# Response of an encoded Hadamard gate to changes of drive, pulse order and target

## Model and conventions

The model of a Si/SiGe triple dot has three dots in a line, each holding one electron in a single orbital and valley state. It has no spin–orbit coupling and no noise. A uniform magnetic field acts equally on the three spins; it gives both qubit states the same phase and is dropped. With dimensionless spin operators $\mathbf S_i$, the Hamiltonian is

$$\mathcal H=J_{12}\,\mathbf S_1\cdot\mathbf S_2+J_{23}\,\mathbf S_2\cdot\mathbf S_3,\qquad J_{12},\,J_{23}\ge 0 .$$

Two barrier gates set the exchange energies $J_{12}$ and $J_{23}$, which vanish between pulses. The qubit is encoded in the two states of total spin $1/2$ and projection $+1/2$:

$$|0\rangle=\frac{|{\uparrow\downarrow\uparrow}\rangle-|{\downarrow\uparrow\uparrow}\rangle}{\sqrt2},\qquad |1\rangle=\frac{2|{\uparrow\uparrow\downarrow}\rangle-|{\uparrow\downarrow\uparrow}\rangle-|{\downarrow\uparrow\uparrow}\rangle}{\sqrt6}.$$

Since $\mathcal H$ conserves total spin and its projection, the state stays in the span of this pair. The operator $2\,\mathbf S_i\cdot\mathbf S_j+\tfrac12$ swaps spins $i$ and $j$. Applying the two swaps to the qubit states gives, in Pauli matrices with $\sigma_z|0\rangle=|0\rangle$,

$$\mathcal H=-\frac{J_{12}+J_{23}}{4}+\frac12\,(J_{12}\,\mathbf a+J_{23}\,\mathbf b)\cdot\boldsymbol\sigma,\qquad \mathbf a=(0,0,-1),\quad \mathbf b=\Big(\frac{\sqrt3}{2},0,\frac12\Big). \tag{1}$$

Because $\mathbf a\cdot\mathbf b=-1/2$, the two axes enclose the angle $\gamma=2\pi/3$.

Global phases are ignored throughout. A pulse on one pair then applies $U_{\mathbf u}(\theta)=\exp(-i\theta\,\mathbf u\cdot\boldsymbol\sigma/2)$, where $\mathbf u$ is $\mathbf a$ or $\mathbf b$ and $\theta=\int J\,dt/\hbar$. On the Bloch sphere this is the right-handed rotation $R_{\mathbf u}(\theta)$. Nonnegative exchange means $\theta\ge0$, but a pulse of angle $2\pi-\theta$ performs the rotation by $-\theta$, so every rotation about either axis takes one pulse. Pulse lists are in time order; operator products act from right to left.

## The four-pulse theorem

**Theorem.** With nonnegative exchange pulses applied one at a time in the linear triple dot, every encoded rotation can be made with at most four pulses, and some rotations cannot be made with three.

The proof below covers any two axes in the $xz$ plane with $\pi/2<\gamma\le2\pi/3$. Its first step, on what three pulses reach, also holds at $\gamma=\pi/2$.

**What three pulses reach.** Consecutive pulses about the same axis merge into one, and shorter sequences are included through zero angles. A three-pulse rotation therefore has the form $G=R_{\mathbf u}(\theta_3)R_{\mathbf v}(\theta_2)R_{\mathbf u}(\theta_1)$, with outer axis $\mathbf u$ and middle axis $\mathbf v$. The outer pulses leave $\mathbf u$ fixed, so

$$\mathbf u\cdot G\mathbf u=\mathbf u\cdot R_{\mathbf v}(\theta_2)\mathbf u=\cos^2\gamma+\sin^2\gamma\,\cos\theta_2 . \tag{2}$$

The right side runs from $\cos2\gamma$ to 1, which gives the condition

$$\mathbf u\cdot G\mathbf u\ge\cos2\gamma . \tag{3}$$

In words, $G$ may move the outer axis by an angle of at most $2\pi-2\gamma$.

The condition is also sufficient. If it holds, choose $\theta_2$ from (2). The vectors $R_{\mathbf v}(\theta_2)\mathbf u$ and $G\mathbf u$ then lie on the same circle around $\mathbf u$, and some $\theta_3$ carries the first into the second. What remains of $G$ fixes $\mathbf u$ and is thus a rotation $R_{\mathbf u}(\theta_1)$.

**Four pulses suffice.** For an arbitrary $G$, begin with a pulse $R_{\mathbf b}(\theta)$. The remainder $G'=G\,R_{\mathbf b}(-\theta)$ obeys

$$\mathbf a\cdot G'\mathbf a=\mathbf p\cdot R_{\mathbf b}(-\theta)\,\mathbf a,\qquad \mathbf p=G^{-1}\mathbf a .$$

As $\theta$ varies, $R_{\mathbf b}(-\theta)\mathbf a$ traces the circle at polar angle $\gamma$ around $\mathbf b$. If $\mathbf p$ has polar angle $\vartheta$, its angular distance from the nearest point of that circle is $|\vartheta-\gamma|$, which is at most $\gamma$ because $\gamma\ge\pi/2$. For $\gamma\le2\pi/3$ we have $\gamma\le2\pi-2\gamma$. A suitable $\theta$ therefore makes $G'$ satisfy (3), and three more pulses complete the gate.

**Three pulses do not suffice.** The half-turn (rotation by $\pi$) about $y$ reverses both axes, so $\mathbf u\cdot G\mathbf u=-1$ for either choice of outer axis. This violates (3) whenever $\gamma>\pi/2$, and in particular at $\gamma=2\pi/3$, which completes the proof. At $\gamma=\pi/2$ every rotation satisfies (3).

## The reference Hadamard gate

For a half-turn about an axis $\mathbf n$, let $\delta$ be the acute angle between the lines along $\mathbf n$ and $\mathbf u$. Then $\mathbf u\cdot G\mathbf u=\cos2\delta$, and (3) becomes

$$\delta\le\pi-\gamma . \tag{4}$$

To find the pulse angles, write $\mathbf v=\cos\gamma\,\mathbf u+\sin\gamma\,\mathbf w$, with the unit vector $\mathbf w$ perpendicular to $\mathbf u$. Multiplying out a symmetric sequence gives $U_{\mathbf u}(\alpha)U_{\mathbf v}(\beta)U_{\mathbf u}(\alpha)=q_0-i(q_u\mathbf u+q_w\mathbf w)\cdot\boldsymbol\sigma$, where

$$\begin{aligned}q_0&=\cos\alpha\cos\tfrac\beta2-\cos\gamma\,\sin\alpha\sin\tfrac\beta2,\\ q_u&=\sin\alpha\cos\tfrac\beta2+\cos\gamma\,\cos\alpha\sin\tfrac\beta2,\\ q_w&=\sin\gamma\,\sin\tfrac\beta2 .\end{aligned} \tag{5}$$

A half-turn about $\pm\mathbf n=-\cos\delta\,\mathbf u+\sin\delta\,\mathbf w$ is obtained with $q_0=0$, $q_u=-\cos\delta$ and $q_w=\sin\delta$. For $0<\delta<\pi-\gamma$ a solution is

$$\alpha=\arccos(-\cot\gamma\,\tan\delta),\qquad \beta=2\pi-2\arcsin\frac{\sin\delta}{\sin\gamma},\qquad \Theta=2\alpha+\beta , \tag{6}$$

where $\Theta$ is the total pulse angle. The other root of (2) gives the sequence $(2\pi-\alpha,\,2\pi-\beta,\,2\pi-\alpha)$, with total $6\pi-\Theta$. Since $\alpha\le\pi/2$ and $\beta<2\pi$, we have $\Theta<3\pi$, so (6) is the shorter of the two.

The Hadamard gate $(\sigma_x+\sigma_z)/\sqrt2$ is the half-turn about $\mathbf n=(1,0,1)/\sqrt2$. With outer axis $\mathbf a$ it has $\mathbf w=\hat{\mathbf x}$ and $\delta=\pi/4$, within the limit $\pi/3$ set by (4). Equation (6) gives

$$\alpha=\arctan\sqrt2,\qquad \beta=2\pi-2\arctan\sqrt2,\qquad \Theta_0=2\pi .$$

Take rectangular pulses of height $J$ with no gaps, so that the duration is $t=\hbar\Theta/J$. With an assumed $J/h=$ 100 MHz, the model's reference gate lasts $t_0=h/J=$ 10.0 ns.

Differentiating (6) at $\delta=\pi/4$, $\gamma=2\pi/3$ gives the linear response, with angles in radians:

$$d\Theta=-4\sqrt2\;d\delta-2\sqrt6\;d\gamma . \tag{7}$$

At fixed $\gamma$, the total angle thus grows when the target axis approaches the line of the outer axis. At fixed $\delta$, it grows when the two pulse axes move toward a right angle.

## The question

Make each of the following changes separately, and retune the pulse lengths so that the target is met. How many pulses are needed, and by how much does the duration change?

1. **Stronger drive.** Both barrier pulses are raised by $\Delta V=$ 5 mV. Assume $J\propto e^{V/V_0}$ during a pulse, with $V_0=$ 20 mV.
2. **Reversed roles.** The order $\mathbf a,\mathbf b,\mathbf a$ is replaced by $\mathbf b,\mathbf a,\mathbf b$.
3. **Tilted target.** The half-turn axis is tilted to $\mathbf n(\chi)=\cos\chi\,\mathbf n+\sin\chi\,\hat{\mathbf y}$, first by $\chi=$ 20° and then by a right angle.
4. **Barrier crosstalk.** While one pair is pulsed with $J$, the other carries $\varepsilon J$. Take the assumed values $\varepsilon=$ 0.1 and $\varepsilon=2-\sqrt3$.

## Predictions by reasoning

**1. Stronger drive.** Condition (3) contains the directions of the axes and not the size of $J$. The count stays at three and the angles stay the same, so the gate becomes shorter. To first order, $\Delta t/t_0=-\Delta V/V_0$.

**2. Reversed roles.** The Hadamard axis lies at $\pi/12$ from $\mathbf b$, so (4) holds and three pulses still suffice. The angle $\delta$ falls by $\pi/6$, and by (7) the gate becomes longer. The linear estimate is

$$\frac{\Delta t}{t_0}\approx\frac{4\sqrt2}{2\pi}\cdot\frac{\pi}{6}=\frac{\sqrt2}{3}.$$

**3. Tilted target.** The tilt multiplies the projections of the target axis on both pulse axes by $\cos\chi$. With outer axis $\mathbf a$, this gives $\cos\delta=\cos\chi/\sqrt2$, so $\delta$ grows by $\chi^2/2$ to leading order. A small tilt therefore shortens the gate:

$$\frac{\Delta t}{t_0}\approx-\frac{\sqrt2}{\pi}\,\chi^2 .$$

A large tilt takes $\delta$ beyond $\pi/3$ for both outer axes. The theorem then fixes the count at four.

**4. Barrier crosstalk.** By (1), the pulse axes now point along $\mathbf a+\varepsilon\mathbf b$ and $\mathbf b+\varepsilon\mathbf a$. Each has turned toward the other by an angle $\rho$, and the rotation rate is multiplied by their common length $N$:

$$\tan\rho=\frac{\sqrt3\,\varepsilon}{2-\varepsilon},\qquad N=\sqrt{1-\varepsilon+\varepsilon^2},\qquad \gamma=\frac{2\pi}{3}-2\rho,\qquad \delta=\frac\pi4+\rho . \tag{8}$$

The limit in (4) rises by $2\rho$ while $\delta$ rises by $\rho$, so the Hadamard gate keeps three pulses. In (7) the change of $\gamma$ outweighs that of $\delta$, giving $d\Theta=4\sqrt2\,(\sqrt3-1)\,\rho>0$. The slower rotation lengthens the gate further. With $\rho\approx\sqrt3\,\varepsilon/2$ and $N\approx1-\varepsilon/2$,

$$\frac{\Delta t}{t_0}\approx\Big[\frac12+\frac{\sqrt6\,(\sqrt3-1)}{\pi}\Big]\varepsilon .$$

## Calculation

**1. Stronger drive.** The exchange rises to $J/h=$ 128 MHz, and the duration is $t=t_0\,e^{-\Delta V/V_0}=$ 7.79 ns.

**2. Reversed roles.** For $\mathbf u=\mathbf b$ we have $\mathbf w=(1/2,0,-\sqrt3/2)$ and $-\mathbf n=-\cos\delta\,\mathbf b+\sin\delta\,\mathbf w$ with $\delta=\pi/12$. Equation (6) gives $\Theta=$ 487.4°. The linear estimate overshoots because the magnitude of $\partial\Theta/\partial\delta$ falls from 5.66 at the reference point to 3.59 at $\delta=\pi/12$.

Compared with the linear estimate (7), the full result (6) gives a shorter half-turn on both sides of the reference point $\delta=\pi/4$, as the plot of duration against $\delta$ shows for target axes in the $xz$ plane, with $\gamma=2\pi/3$ and $J/h=$ 100 MHz. The curve flattens toward small $\delta$, so the reversed order takes 13.5 ns instead of the estimated 14.7 ns. In the other direction it falls ever more steeply, to 5.0 ns at the three-pulse limit $\delta=\pi/3$.

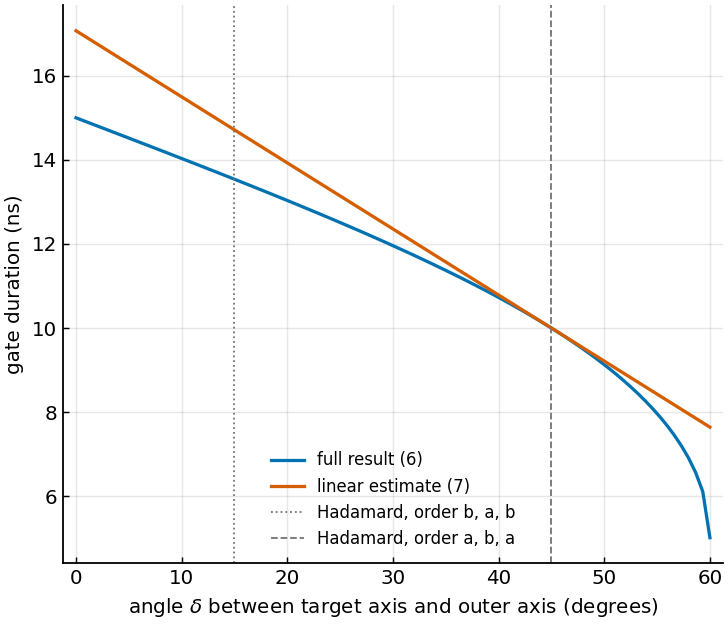

**3. Tilted target.** By (4), the order $\mathbf a,\mathbf b,\mathbf a$ works as long as $\cos\chi/\sqrt2\ge1/2$, that is, up to $\chi=\pi/4$. The order $\mathbf b,\mathbf a,\mathbf b$ works as long as $\cos\chi\,\cos(\pi/12)\ge1/2$, that is, up to 58.8°. For larger tilts, up to a right angle, four pulses are necessary and sufficient.

For the small tilt, $\mathbf n(\chi)$ follows from the axis in the $xz$ plane with the same $\delta$ by the rotation $R_{\mathbf a}(-\varphi)$, where $\tan\varphi=\sqrt2\tan\chi$. The gate is the in-plane half-turn preceded by $R_{\mathbf a}(\varphi)$ and followed by $R_{\mathbf a}(-\varphi)$. These merge with the outer pulses to give the angles $(\alpha+\varphi,\,\beta,\,\alpha-\varphi)$. Here $\delta=$ 48.4°, $\alpha=$ 49.5° and $\varphi=$ 27.2°. Since $\varphi<\alpha$, all three angles are positive and the total is that of (6).

At $\chi=\pi/2$ the target is the half-turn about $y$. Following the proof, begin with a pulse of angle $\pi$ about $\mathbf b$. The remainder is the half-turn about $(1/2,0,-\sqrt3/2)$, whose axis lies at $\pi/6$ from $\mathbf a$ and so satisfies (4). In (5) it is obtained with $q_0=0$, $q_u=\sqrt3/2$ and $q_w=1/2$, which hold for $\beta=\kappa$ and $\alpha=\pi-\kappa$ with $\kappa=\arccos(1/3)$. One four-pulse solution is therefore $(\pi,\,\pi-\kappa,\,\kappa,\,\pi-\kappa)$, with total angle $3\pi-\kappa$.

**4. Barrier crosstalk.** Insert (8) into (6) and use $t=\hbar\Theta/(NJ)$. For $\varepsilon=$ 0.1, the axes enclose $\gamma=$ 109.6° and $N=$ 0.954. This $\gamma$ exceeds a right angle, so the half-turn about $y$ still takes four pulses. For $\varepsilon=2-\sqrt3$, equation (8) gives $\rho=\pi/12$ and $\gamma=\pi/2$. At this crosstalk every encoded rotation takes at most three pulses.

The table lists the results for the model. In the crosstalk rows, a and b denote the turned axes.

| Case | Axes in time order | Pulse angles (degrees) | Duration (ns) | Predicted change (%) | Calculated change (%) |
|---|---|---|---|---|---|
| Reference | a, b, a | 54.7, 250.5, 54.7 | 10.00 | – | – |
| Stronger drive | a, b, a | 54.7, 250.5, 54.7 | 7.79 | -25.0 | -22.1 |
| Reversed roles | b, a, b | 81.1, 325.2, 81.1 | 13.54 | +47.1 | +35.4 |
| Tilt of 20° | a, b, a | 76.7, 240.7, 22.3 | 9.44 | -5.5 | -5.6 |
| Tilt of $\pi/2$ | b, a, b, a | 180.0, 109.5, 70.5, 109.5 | 13.04 | – | +30.4 |
| Crosstalk 0.1 | a, b, a | 64.7, 250.7, 64.7 | 11.07 | +10.7 | +10.7 |
| Crosstalk $2-\sqrt3$ | a, b, a | 90.0, 240.0, 90.0 | 13.01 | +28.7 | +30.1 |

Each predicted sign agrees with the calculation. Pulse count and duration respond separately: the stronger drive shortens the gate at a fixed count, while the crosstalk $\varepsilon=2-\sqrt3$ lowers the worst-case count from four to three and lengthens the Hadamard gate by 30.1 %.